Power-law range of Bi in amorphous Ge: response to six changes

PREMISES

An ion of mass M₁, atomic number Z₁ and laboratory energy E moves through atoms of mass M₂ and atomic number Z₂. The atoms are at rest and placed at random with number density N. Collisions are binary, elastic and nonrelativistic, so the energy T given to an atom is at most γE, where

γ = 4M₁M₂/(M₁ + M₂)².

The cross section for a transfer between T and T + dT is taken to be

dσ = C E^(−m) T^(−1−m) dT,  0 < T ≤ γE,  0 < m < 1.  (1)

C and m are constant from the starting energy down to zero. Unless a change below says otherwise, there is no electronic loss and the slowing down is continuous: along the path s, dE/ds = −N S(E), where S = ∫T dσ is the nuclear stopping cross section. The range R is the path length to rest, and so an upper bound on the depth reached.

THE RANGE-ENERGY RELATION

Integrating T dσ from 0 to γE, which converges because m < 1, gives

S(E) = C γ^(1−m) E^(1−2m)/(1 − m).  (2)

Integrating dE′/[N S(E′)] from 0 to E, which converges because m > 0, gives

R(E) = (1 − m) γ^(m−1) E^(2m)/(2mNC).  (3)

Eliminating C between Eqs. (2) and (3) expresses the range through the stopping at the starting energy:

R = E/[2mN S(E)].  (4)

For m = 1/2, S is independent of energy, and the ion's energy falls linearly along its path.

THE CONSTANT C FOR m = 1/2

To compare ions we need the dependence of C on masses and atomic numbers. Take the model potential V(r) = A/r², with

A = ξ Z₁Z₂ e² a/(4πε₀),
a = (9π²/128)^(1/3) a₀/√(Z₁^(2/3) + Z₂^(2/3)).

Here ξ is a pure number, a is the screening length adopted for the model, a₀ is the Bohr radius, e the elementary charge and ε₀ the vacuum permittivity.

To first order in the deflection, an ion of speed v passes on a straight line at impact parameter b. With z measured along that line, the transverse force is 2Ab/(b² + z²)². Its integral over the time z/v is the momentum transfer πA/(vb²). Squaring and dividing by 2M₂ gives

T = π²A²M₁/(4M₂Eb⁴).

Solving for b² and forming dσ = |d(πb²)/dT| dT yields Eq. (1) with m = 1/2 and

C = (π²A/4) √(M₁/M₂).

As a premise of the model, we use this cross section for all T up to γE. Equations (2) and (3) become

S = π²A M₁/(M₁ + M₂),  R = E (1 + M₂/M₁)/(π²NA).  (5)

REFERENCE CASE

Bi (Z₁ = 83, M₁ = 209 amu) enters amorphous Ge (Z₂ = 32, M₂ = 72.6 amu) at E₀ = 100 keV, with m = 1/2. We assume N = 4.4 × 10²² cm⁻³ and ξ = 0.4, so all ranges below are those of this model target.

These inputs give γ = 0.765, a = 0.00868 nm, A = 13.3 eV nm² and C = 55.6 eV nm². The stopping cross section is S₀ = 97.3 eV nm², the loss rate is NS₀ = 4.28 keV/nm, and the range is

R₀ = 23.4 nm.

QUESTION

Each change starts from the reference case. Predict whether the range grows or shrinks, and by how much. Then calculate it.

1. The energy is doubled.
2. The number density is lowered by 5 %.
3. Bi is replaced by As (Z₁ = 33, M₁ = 74.9 amu) at the same energy.
4. The exponent is lowered to m = 1/3, with C adjusted to keep S(E₀) = S₀.
5. An electronic stopping cross section xS₀√(E/E₀) is added, with an assumed x = 0.1.
6. Continuous slowing down is replaced by discrete random collisions drawn from Eq. (1), and R by the mean path length.

ANSWERS BY REASONING

Change 1. The loss per unit length is constant, so twice the energy lasts for twice the path. The range doubles.

Change 2. Equation (3) fixes NR, the number of atoms per unit area along the path. Lower density therefore lengthens the range, to first order by the same 5 %.

Change 3. As is closer to Ge in mass, so γ rises to 1.00. Taken alone, the factor γ^(−1/2) in Eq. (3) would multiply the range by 0.875. But C changes too, and Eq. (5) contains both effects. The lighter ion raises 1 + M₂/M₁ by a factor of 1.46. The smaller atomic number lowers A, because

d ln A/d ln Z₁ = 1 − (1/3) Z₁^(2/3)/(Z₁^(2/3) + Z₂^(2/3))

lies between 2/3 and 1. Both factors lengthen the range. Multiplying the mass factor by the ratio of atomic numbers, 2.52, raised to these two powers places R/R₀ between 2.70 and 3.68.

Change 4. Now S is proportional to E^(1/3). The ion starts with the same loss rate as before but loses less per unit length at every lower energy, so it goes farther. At fixed E and S(E), Eq. (4) makes R proportional to 1/m, which predicts a factor of 3/2.

Change 5. An added loss shortens the range. In the reference case E/E₀ falls linearly from 1 to 0, so the path average of √(E/E₀) is 2/3. To first order in x the range shrinks by the fraction 2x/3, or 6.67 %.

Change 6. A single collision can remove up to 76.5 % of the energy, so individual paths differ. For m = 1/2, however, the mean loss per unit length is NS₀ whatever energy the ion has left. We predict no change in the mean path length.

ANSWERS BY CALCULATION

Changes 1 and 2. Equation (3) gives R = 46.7 nm at 200 keV, and R = 24.6 nm at the lower density. The latter is an increase of 5.26 %, above the first-order estimate because 1/N is convex.

Change 3. For As, a = 0.0104 nm, A = 6.31 eV nm² and C = 15.8 eV nm². Equation (3) gives R = 71.8 nm, or R/R₀ = 3.08, inside the predicted interval. The fall in C outweighs the rise in γ.

Change 4. Equation (2) fixes the new constant as C = (2/3) S₀ γ^(−2/3) E₀^(−1/3), and Eq. (3) then gives R = 35.0 nm. The response to energy changes as well: doubling E now multiplies the range by 2^(2/3) = 1.59.

Change 5. With u = E/E₀, the total stopping cross section is S₀(1 + x√u), so

R/R₀ = ∫₀¹ du/(1 + x√u) = 2[x − ln(1 + x)]/x².

This gives R = 21.9 nm, a decrease of 6.20 %. The first-order estimate overstates the decrease because 1/(1 + y) > 1 − y for y > 0.

Compared with the reference range, the ranges for changes 3 to 5 each behave differently when plotted against the starting energy E, with N, x, S₀, E₀ and each case's C held at the values above. The As range is longer by the same factor of 3.08 at every energy, while the electronic loss removes a fraction of the range that grows with E. The m = 1/3 curve rises only as E^(2/3), so it lies above the reference by a factor of 3/2 at E₀ but falls below it beyond 338 keV.

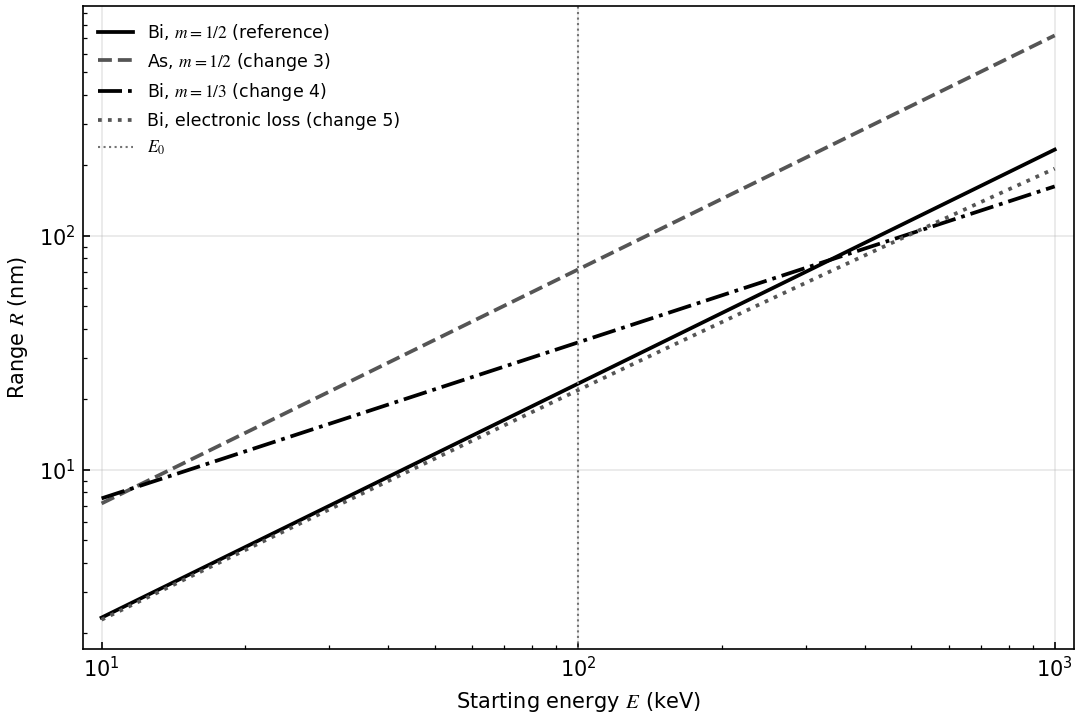

Change 6. Let L(E) be the mean path still to be travelled at energy E. Over a short step δs it must fall on average by δs. A transfer T occurs with probability N δs dσ and lowers it by L(E) − L(E − T). Hence

N ∫[L(E) − L(E − T)] dσ = 1.

N and C enter as their product, so dimensional analysis makes L proportional to E^(2m)/(NC). We can therefore write L = κR with κ independent of E. Inserting Eqs. (1) and (3), with t = T/E, gives

1/κ = [(1 − m) γ^(m−1)/(2m)] ∫ [1 − (1 − t)^(2m)] t^(−1−m) dt,

where t runs from 0 to γ. For m = 1/2 the integral is 2√γ and the prefactor is 1/(2√γ). Thus κ = 1 and L = R₀, as predicted. This null response depends on the exponent: for m = 1/3 and the same masses, numerical integration gives κ = 0.936, so the mean path is shorter than the continuous-slowing-down range.

RESULTS

Reference case: 23.4 nm
1. Energy doubled: 46.7 nm, R/R₀ = 2
2. Density lowered: 24.6 nm, R/R₀ = 1.05
3. As in place of Bi: 71.8 nm, R/R₀ = 3.08
4. Exponent 1/3 at the same initial stopping: 35.0 nm, R/R₀ = 1.50
5. Electronic loss added: 21.9 nm, R/R₀ = 0.938
6. Discrete collisions: 23.4 nm, L/R₀ = 1